GROUND-STATE EXPRESSIONS FOR THE DIPOLE SUMS S(−1), S(1) AND S(2)

1. Premises and conventions

Hartree atomic units are used: ħ = mₑ = e = 4πε₀ = 1, energies in hartree, lengths in bohr. Electron i has position vector xᵢ, distance rᵢ = |xᵢ| from the nucleus, unit vector x̂ᵢ = xᵢ/rᵢ and momentum pᵢ = −i∇ᵢ. The index α labels the three Cartesian components. An integral without a stated variable runs over all electron positions and includes the sum over spins.

P1. N electrons move about a fixed point nucleus of charge Z. The Hamiltonian is nonrelativistic and spin-free:

H = T + V,  T = −½ Σᵢ ∇ᵢ²,  V = −Z Σᵢ 1/rᵢ + Σ_(i<j) 1/|xᵢ − xⱼ|.  (1)

P2. ψ = |0⟩ is a normalised eigenfunction of H with the lowest energy E₀ allowed by the Pauli principle. H is real, so ψ is taken real. E₀ is isolated from the rest of the spectrum, and all states of that energy have the same parity. Brackets ⟨…⟩ denote averages in ψ.

P3. The eigenstates |n⟩ of H, bound and continuum together, form a complete set. Σₙ includes the integral over the continuum.

Three theorems are used under P1 and P2.

(a) Kato's theorem: ψ is continuous and has square-integrable first and second derivatives.

(b) The Combes–Thomas theorem: an eigenfunction of an isolated level decays exponentially. Its moments therefore converge, and surface terms at infinity vanish.

(c) Hardy's inequality: ∫ |φ|²/rᵢ² ≤ 4 ∫ |∇ᵢφ|² for any square-integrable φ with square-integrable first derivatives.

Define the collective vector operators

R = Σᵢ xᵢ,  D = Σᵢ ∇ᵢ,  P = Σᵢ pᵢ = −iD.  (2)

The electric dipole operator is −R, and D generates a common translation of all electrons. Put K = H − E₀ and ωₙ = Eₙ − E₀. The orientation-averaged oscillator strengths and their moments are

fₙ = (2/3) ωₙ |⟨n|R|0⟩|²,  S(k) = Σₙ fₙ ωₙᵏ.  (3)

Here |⟨n|R|0⟩|² is summed over α, and S(k) runs over the states with ωₙ > 0. In the continuum fₙ becomes a density df/dω. With energies counted in rydberg, S(k) would be multiplied by 2ᵏ.

The electron density, normalised to N, is

ρ(x) = ⟨Σᵢ δ(x − xᵢ)⟩.  (4)

2. Closure

Insert the complete set of P3, and use K|n⟩ = ωₙ|n⟩. For a square-integrable φ,

Σₙ |⟨n|φ⟩|² = ∫ |φ|².  (5)

If φ also has square-integrable first derivatives,

Σₙ ωₙ |⟨n|φ⟩|² = ⟨φ|K|φ⟩ = ∫ [½ Σᵢ |∇ᵢφ|² + (V − E₀)|φ|²].  (6)

These relations will be applied to φ = R_α ψ and φ = D_α ψ. By (a) and (b), both functions meet both conditions.

The sums (5) and (6) include the ground level, whereas S(k) omits it. R and D are odd under inversion, and by P2 the states of the ground level share one parity. The matrix elements of R and D within that level thus vanish, and the omitted terms are zero.

3. Length, velocity and force forms

First identity. The product rule gives

∇ᵢ²(R_α ψ) = R_α ∇ᵢ²ψ + 2 ∂ψ/∂x_iα,

and V commutes with R_α. Sum over i, multiply by −½ and use Kψ = 0:

K(R_α ψ) = −D_α ψ.  (7)

Second identity. D commutes with T. Applying D_α to Kψ = 0 gives

K(D_α ψ) + (D_α V)ψ = 0.

Each repulsion term depends on a difference xᵢ − xⱼ, which a common translation leaves unchanged:

(∇ᵢ + ∇ⱼ) 1/|xᵢ − xⱼ| = 0.

The total force on the electrons is therefore that of the nucleus,

F = −DV = −Z Σᵢ x̂ᵢ/rᵢ²,  (8)

and

K(D_α ψ) = F_α ψ.  (9)

Project (7) and (9) on ⟨n| and let K act to the left:

ωₙ ⟨n|R|0⟩ = −⟨n|D|0⟩,  ωₙ ⟨n|D|0⟩ = ⟨n|F|0⟩.

The force element converges, because 1/r² is integrable at the origin in three dimensions. With P = −iD it follows that

⟨n|P|0⟩ = iωₙ ⟨n|R|0⟩,  ⟨n|F|0⟩ = −ωₙ² ⟨n|R|0⟩.

The oscillator strength thus has three equal forms:

fₙ = (2/3) ωₙ |⟨n|R|0⟩|² = (2/3) ωₙ⁻¹ |⟨n|P|0⟩|² = (2/3) ωₙ⁻³ |⟨n|F|0⟩|².  (10)

For k = −1, 0, 1 and 2, choose the form that leaves ωₙ⁰ or ωₙ¹ under the sum. Then (5) or (6) removes the excited states.

4. S(−1) and S(0)

In the length form the energy cancels from fₙ/ωₙ. Apply (5) to R_α ψ:

S(−1) = (2/3) Σ_α Σₙ |⟨n|R_α ψ⟩|² = (2/3) Σ_α ∫ R_α² ψ².

Expanding the square of R gives

S(−1) = (2/3) ⟨(Σᵢ xᵢ)²⟩ = (2/3) [Σᵢ ⟨rᵢ²⟩ + 2 Σ_(i<j) ⟨xᵢ·xⱼ⟩].  (11)

Since ⟨R⟩ = 0, this is 2/3 of the variance of the dipole moment. The first term is fixed by the density. The second is an average over the pair distribution.

For k = 0 apply (6) to R_α ψ, insert (7) and integrate by parts:

S(0) = −(2/3) Σ_α ∫ R_α ψ D_α ψ
= −(1/3) Σ_α ∫ R_α D_α(ψ²)
= (1/3) Σ_α ∫ (D_α R_α) ψ².

For each of the three components D_α R_α = N. Hence the Thomas–Reiche–Kuhn rule,

S(0) = N.  (12)

5. S(1)

In the velocity form the energy cancels from fₙωₙ. Apply (5) to P_α ψ:

S(1) = (2/3) Σ_α ∫ |P_α ψ|² = (2/3) ⟨(Σᵢ pᵢ)²⟩.  (13)

Expand the square:

P² = 2T + 2 Σ_(i<j) pᵢ·pⱼ,  with ⟨pᵢ·pⱼ⟩ = ∫ ∇ᵢψ·∇ⱼψ.

The kinetic term follows from scaling. The function λ^(3N/2) ψ(λx₁, …, λx_N) is normalised for every λ > 0. T is homogeneous of degree −2 in the coordinates and V of degree −1, so the energy of the scaled function is

E(λ) = λ²⟨T⟩ + λ⟨V⟩.  (14)

An eigenfunction makes the energy stationary, so dE/dλ = 0 at λ = 1. This is the virial theorem, 2⟨T⟩ + ⟨V⟩ = 0, and it gives ⟨T⟩ = −E₀. Therefore

S(1) = (4/3) [−E₀ + Σ_(i<j) ⟨pᵢ·pⱼ⟩].  (15)

6. S(2)

Step 1. In the velocity form fₙωₙ² = (2/3) ωₙ |⟨n|D|0⟩|². Apply (6) to D_α ψ and insert (9):

S(2) = (2/3) Σ_α ⟨D_α ψ|K|D_α ψ⟩ = (2/3) Σ_α ∫ (D_α ψ) F_α ψ.

Each term of the last integrand is bounded in magnitude by Z times the product of |D_α ψ|/rᵢ and |ψ|/rᵢ. Both factors are square-integrable by (a) and (c). By the Cauchy–Schwarz inequality the integral converges absolutely.

Step 2. Write ψ D_α ψ = ½ D_α(ψ²) and insert (8):

S(2) = −(Z/3) Σᵢ Σⱼ ∫ (x̂ᵢ/rᵢ²)·∇ⱼ(ψ²).  (16)

Step 3. For j ≠ i the factor x̂ᵢ/rᵢ² does not depend on xⱼ. The integral over xⱼ is then the integral of a gradient, which vanishes by (b).

Step 4. For j = i, integrate over the other electrons and sum over i. By (4) this produces the density:

S(2) = −(Z/3) ∫ (1/r²) (∂ρ/∂r) d³x.

Step 5. The r² of the volume element cancels 1/r². Let ρ̄(r) be the average of ρ over directions. It equals ρ(0) at the nucleus and vanishes at infinity, so

S(2) = −(4πZ/3) ∫₀^∞ (dρ̄/dr) dr,

S(2) = (4π/3) Z ρ(0).  (17)

No pair term appears in (17). The electron repulsion enters through the value of ρ(0). Spherical symmetry of ψ was not used.

Equations (11), (12), (13), (15) and (17) hold for any atom or atomic ion that satisfies P1–P3.

7. Inequalities between the sums

Every fₙ is non-negative. Write fₙωₙᵏ as the product of √(fₙωₙᵏ⁻¹) and √(fₙωₙᵏ⁺¹). The Cauchy–Schwarz inequality gives S(k)² ≤ S(k−1) S(k+1). Taking k = 0 and k = 1 orders three mean excitation energies:

S(0)/S(−1) ≤ S(1)/S(0) ≤ S(2)/S(1).  (18)

With (11), (12), (13) and (17), these become conditions on the ground state:

⟨R²⟩⟨P²⟩ ≥ 9N²/4,  ρ(0) ≥ ⟨P²⟩²/(3πZN).

8. The range of k in which S(k) converges

Small k. By P2 the excitation energies have a positive lower bound. For k < 2 the ratio ωₙᵏ/ωₙ² is then bounded, so the finiteness of S(2) implies that of S(k).

k = 3. Suppose from here on that ρ(0) > 0. In the velocity form,

S(3) = (2/3) Σ_α Σₙ ωₙ² |⟨n|D_α ψ⟩|².

By the spectral theorem this is finite precisely when K(D_α ψ) is square-integrable. By (9) that requires ∫ F²ψ² to be finite. Near rᵢ = 0, with the other electrons away from the nucleus, the integrand behaves as Z²ψ²/rᵢ⁴. The radial integral ∫ dr/r² diverges at the origin, so S(3) is infinite.

The boundary between k = 2 and k = 3 is set by df/dω at large ω. One more premise is used to find it.

P4. At large ω the force element in (10) is evaluated with a final state that is the antisymmetrised product of a plane wave and an eigenstate Φₘ of the remaining N − 1 electrons. The plane wave is (2π)^(−3/2) exp(iq q̂·x), with momentum of magnitude q and direction q̂. The limit q → ∞ is taken at fixed m, so that ω/(q²/2) → 1, and the sum over m is done afterwards. The label m includes the spin of the outgoing electron.

F is symmetric in the electrons and ψ is antisymmetric. The N terms of the antisymmetrised product therefore contribute equally:

⟨q,m|F|0⟩ = √N (2π)^(−3/2) ∫ exp(−iq q̂·x₁) Φₘ* F ψ.

At large q a Fourier transform is governed by the strongest singularity of the transformed function. In x₁ this is the term −Z x̂₁/r₁² of F, multiplied by the value of the continuous function ψ at x₁ = 0. Define

dₘ = √N ∫ Φₘ* ψ(x₁ = 0),

where the integral runs over the other electrons. Closure over the Φₘ gives Σₘ |dₘ|² = ρ(0).

Now −x̂/r² = ∇(1/r), and the Fourier transform of 1/r is 4π/q². The transform of −x̂/r² is thus 4πi q̂/q, and

⟨q,m|F|0⟩ → (2π)^(−3/2) 4πi Z dₘ q̂/q,

Σₘ |⟨q,m|F|0⟩|² → 2Z²ρ(0)/(πq²).

Integrated over directions, the element of momentum space is 4πq² dq = 4πq dω. The force form of (10) gives

df/dω → (2/3) ω⁻³ · 4πq · 2Z²ρ(0)/(πq²) = 16Z²ρ(0)/(3qω³).

Put q = √(2ω) and use (17):

df/dω → C ω^(−7/2),  C = (8√2/3) Z²ρ(0) = (2√2/π) Z S(2).  (19)

The part of S(k) above a large energy Ω is then, to leading order,

C ∫ ω^(k−7/2) dω (from Ω to ∞) = C Ω^(k−5/2)/(5/2 − k),  for k < 5/2.  (20)

At k = 5/2 the integral diverges logarithmically, and for larger k as a power. Under P1–P4 with ρ(0) > 0, S(k) is finite for k < 5/2 and infinite for k ≥ 5/2. So S(2) is the highest finite sum of integer order. By (20), its part above Ω decreases as 2C/√Ω.

9. One electron

For N = 1 the ground state is ψ = √(Z³/π) exp(−Zr). It has ⟨r²⟩ = 3/Z², ⟨p²⟩ = Z² and ρ(0) = Z³/π, and there are no pair terms. Equations (11), (13) and (17) give

S(−1) = 2/Z²,  S(1) = 2Z²/3,  S(2) = 4Z⁴/3.  (21)

For hydrogen these are 2, 2/3 and 4/3.

The same sums can be formed from the spectrum. For Z = 1 the Gordon formula for the lines 1s → np, with principal quantum number n ≥ 2, is

fₙ = (2⁸/3) n⁵ (n² − 1)⁻⁴ exp[−4n artanh(1/n)],  ωₙ = (1 − 1/n²)/2.  (22)

The Stobbe formula for the Coulomb continuum is

df/dω = (16/3) ω⁻⁴ exp[−(4/q) arctan q] / [1 − exp(−2π/q)],  ω = (1 + q²)/2.  (23)

Insert both in (3). The lines are summed term by term up to n = 40, and as an integral over n from 40 + 1/2 upward. The continuum is integrated with dω = q dq.

k | lines | continuum | total | ground-state value
−1 | 1.4332 | 0.5668 | 2.0000 | 2
0 | 0.5650 | 0.4350 | 1.0000 | 1
1 | 0.2247 | 0.4420 | 0.6667 | 2/3
2 | 0.0902 | 1.2431 | 1.3333 | 4/3

As q → ∞, the exponential in the numerator of (23) tends to 1 and the denominator behaves as 2π/q. Hence

df/dω → 8q/(3πω⁴) → (8√2/(3π)) ω^(−7/2).

This is (19) with Z = 1 and ρ(0) = 1/π. For hydrogen, the tail and the divergence at k ≥ 5/2 thus follow without P4.

The weight of the continuum moves to higher energies as k grows, until at k = 5/2 the curve no longer falls to zero but levels off at C = 1.20. Each curve is ωᵏ⁺¹ df/dω for hydrogen (Z = 1), computed from (23) above the threshold ω = 1/2, so that its area against ln ω is the continuum part of S(k). The curve for k = 2 decays only as C/√ω but still encloses a finite area, whereas the area for k = 5/2 grows without bound.

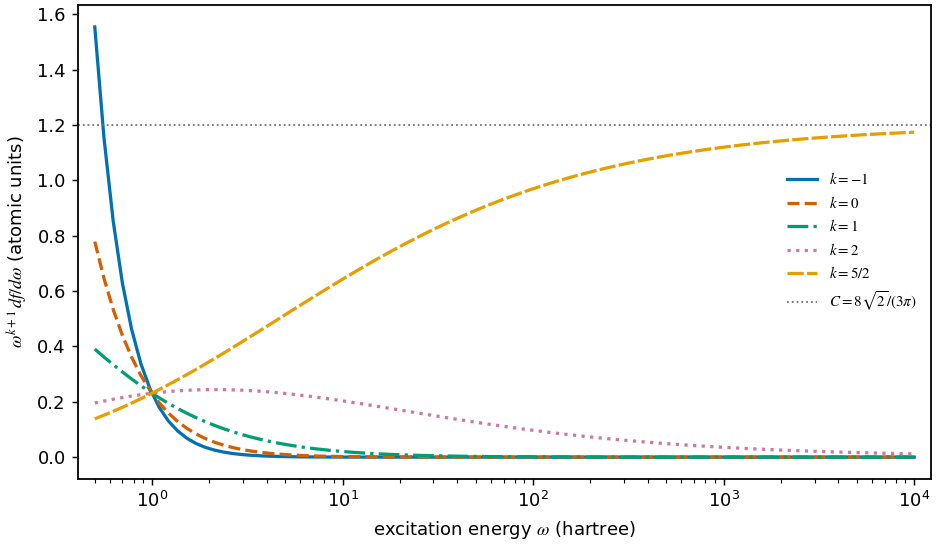

10. Illustration: H⁻ with radial and angular correlation

Take Z = 1 and N = 2. By the Hunziker–van Winter–Zhislin theorem the continuum starts at −1/2, the energy of a hydrogen atom and a free electron at rest. A trial energy below −1/2 therefore proves that an isolated ground level exists. By the Perron–Frobenius theorem its spatial function is nodeless and nondegenerate. It is then invariant under exchange, rotation and inversion: a singlet S function of r₁, r₂ and u = |x₁ − x₂|.

The three sums are

S(−1) = (2/3) ⟨r₁² + r₂²⟩ + (4/3) ⟨x₁·x₂⟩,
S(1) = (2/3) ⟨P²⟩ = (4/3) [−E₀ + ⟨p₁·p₂⟩],
S(2) = (4π/3) ρ(0).  (24)

Radial correlation is a dependence on r₁ and r₂ that does not factorise. Angular correlation is a dependence on the angle θ between x₁ and x₂, which enters through u.

For a function Ψ(r₁, r₂) without angular correlation,

x₁·x₂ = r₁r₂ cos θ,  ∇₁Ψ·∇₂Ψ = (∂Ψ/∂r₁)(∂Ψ/∂r₂) cos θ.

The average of cos θ over directions is zero, so both pair terms in (24) vanish. Nonzero pair terms require angular correlation.

Trial functions. Let X exchange the two electrons, and take

Ψ = Σ_μ c_μ (1 + X) χ_μ,  χ = exp(−ar₁ − br₂ − gu).  (25)

The assumed model parameters are a = 1.05 and γ = 0.25, both in inverse bohr. Three nested models are used.

I. One term, with b = a and g = 0: no correlation.

II. Three terms, with b = a, a/2, a/4 and g = 0: radial correlation.

III. Six terms, with the same three values of b, each with g = 0 and g = γ: radial and angular correlation.

Integrals. For functions of r₁, r₂ and u the volume element is 8π² r₁r₂u dr₁ dr₂ du, on the domain |r₁ − r₂| ≤ u ≤ r₁ + r₂. A product χχ′ has the exponents A = a + a′, B = b + b′ and G = g + g′.

Substitute r₁ = η + ζ, r₂ = ξ + ζ, u = ξ + η. The Jacobian is 2, and ξ, η, ζ run independently from 0 to ∞. Therefore

J₀₀₀ = ∫ exp(−Ar₁ − Br₂ − Gu) dr₁ dr₂ du = 2/[(A + B)(B + G)(G + A)].

An extra factor r₁ˡ r₂ᵐ uⁿ in the integrand is produced by differentiation:

Jₗₘₙ = (−∂/∂A)ˡ (−∂/∂B)ᵐ (−∂/∂G)ⁿ J₀₀₀.  (26)

With the unit vector w = (x₁ − x₂)/u, the gradients are

∇₁χ = −(a x̂₁ + g w)χ,  ∇₂χ = −(b x̂₂ − g w)χ,  Dχ = −(a x̂₁ + b x̂₂)χ.

The terms in g cancel from Dχ, because a common translation leaves u unchanged. The law of cosines gives

x̂₁·w = (r₁² + u² − r₂²)/(2r₁u),
−x̂₂·w = (r₂² + u² − r₁²)/(2r₂u),
x̂₁·x̂₂ = (r₁² + r₂² − u²)/(2r₁r₂).

Drop the common factor 8π² from all matrix elements. The integrals of these three cosines with χχ′ are, in the same order,

L₁ = (J₂₁₀ + J₀₁₂ − J₀₃₀)/2,
L₂ = (J₁₂₀ + J₁₀₂ − J₃₀₀)/2,
L₁₂ = (J₂₀₁ + J₀₂₁ − J₀₀₃)/2.

Write the element of T as ½ ∫ (∇₁χ·∇₁χ′ + ∇₂χ·∇₂χ′) and that of P² as ∫ Dχ·Dχ′. The elements between χ and χ′ are then:

overlap: J₁₁₁
V: J₁₁₀ − Z(J₀₁₁ + J₁₀₁)
T: ½ [(aa′ + bb′ + 2gg′) J₁₁₁ + (ag′ + a′g) L₁ + (bg′ + b′g) L₂]
P²: (aa′ + bb′) J₁₁₁ + (ab′ + a′b) L₁₂
r₁² + r₂²: J₃₁₁ + J₁₃₁
x₁·x₂: (J₃₁₁ + J₁₃₁ − J₁₁₃)/2
δ(x₁) + δ(x₂): [(B + G)⁻³ + (A + G)⁻³]/π

The last line uses u = r₂ at x₁ = 0, together with ∫ exp[−(B + G)r] d³x = 8π/(B + G)³, and likewise for x₂ = 0. The momentum pair term is ⟨p₁·p₂⟩ = ⟨P²⟩/2 − ⟨T⟩.

Each of these operators commutes with X. Its element between two symmetrised functions is thus twice the sum of the listed element and the same element with a′ and b′ interchanged. The factor 2 cancels from normalised averages.

Coefficients and scale. Making the energy stationary in the c_μ gives the matrix equation Hc = εOc, where O is the overlap matrix. Take the eigenvector of the lowest root ε.

Then rescale the coordinates of this function by λ. Minimising (14) gives

λ = −⟨V⟩/(2⟨T⟩),  E = −⟨V⟩²/(4⟨T⟩),

with the averages taken before scaling. Squared lengths are multiplied by λ⁻², squared momenta by λ², and ρ(0) by λ³. The scaled function obeys the virial theorem, so the two forms of S(1) in (24) agree when E replaces E₀.

Model I has a closed form. Its scaled function is exp[−κ(r₁ + r₂)] with κ = λa, and its energy is κ² − 2κ + 5κ/8. The minimum lies at κ = 11/16, where

E = −κ²,  S(−1) = 4/κ²,  S(1) = 4κ²/3,  S(2) = 8κ³/3.

Results. The entries below are in atomic units. They are values of the models: the right-hand sides of (24), evaluated with the scaled trial functions in place of ψ.

quantity | I | II | III
λ | 0.6548 | 0.9917 | 0.9931
E | -0.4727 | -0.5132 | -0.5267
⟨r₁² + r₂²⟩ | 12.69 | 36.37 | 24.53
⟨x₁·x₂⟩ | 0 | 0 | -0.526
⟨p₁·p₂⟩ | 0 | 0 | 0.0281
ρ(0) | 0.2069 | 0.3222 | 0.3210
S(−1) | 8.46 | 24.25 | 15.65
S(1) | 0.630 | 0.684 | 0.740
S(2) | 0.867 | 1.349 | 1.345

The energy of model I lies above −1/2. Those of models II and III lie below it, which establishes P2 for H⁻.

Radial correlation (I → II) raises all three sums while the pair terms stay zero. It increases both the mean square radius and the density at the nucleus.

Angular correlation (II → III) lowers the energy further and makes ⟨x₁·x₂⟩ negative and ⟨p₁·p₂⟩ positive. S(−1) falls by 8.59. The pair term accounts for 0.70 of this fall, and the smaller mean square radius for the larger part, 7.89. S(1) rises by 0.0554, of which 0.0374 comes from the pair term and 0.0180 from the lower energy.

In model III, S(−1) is 7.83 times the hydrogen value, S(1) is 1.11 times, and S(2) is 1.01 times. With S(0) = 2, the three mean excitation energies are 0.128, 0.370 and 1.82 hartree, in the order required by (18). By (19), the model's density at the nucleus corresponds to the tail df/dω → 1.21 ω^(−7/2).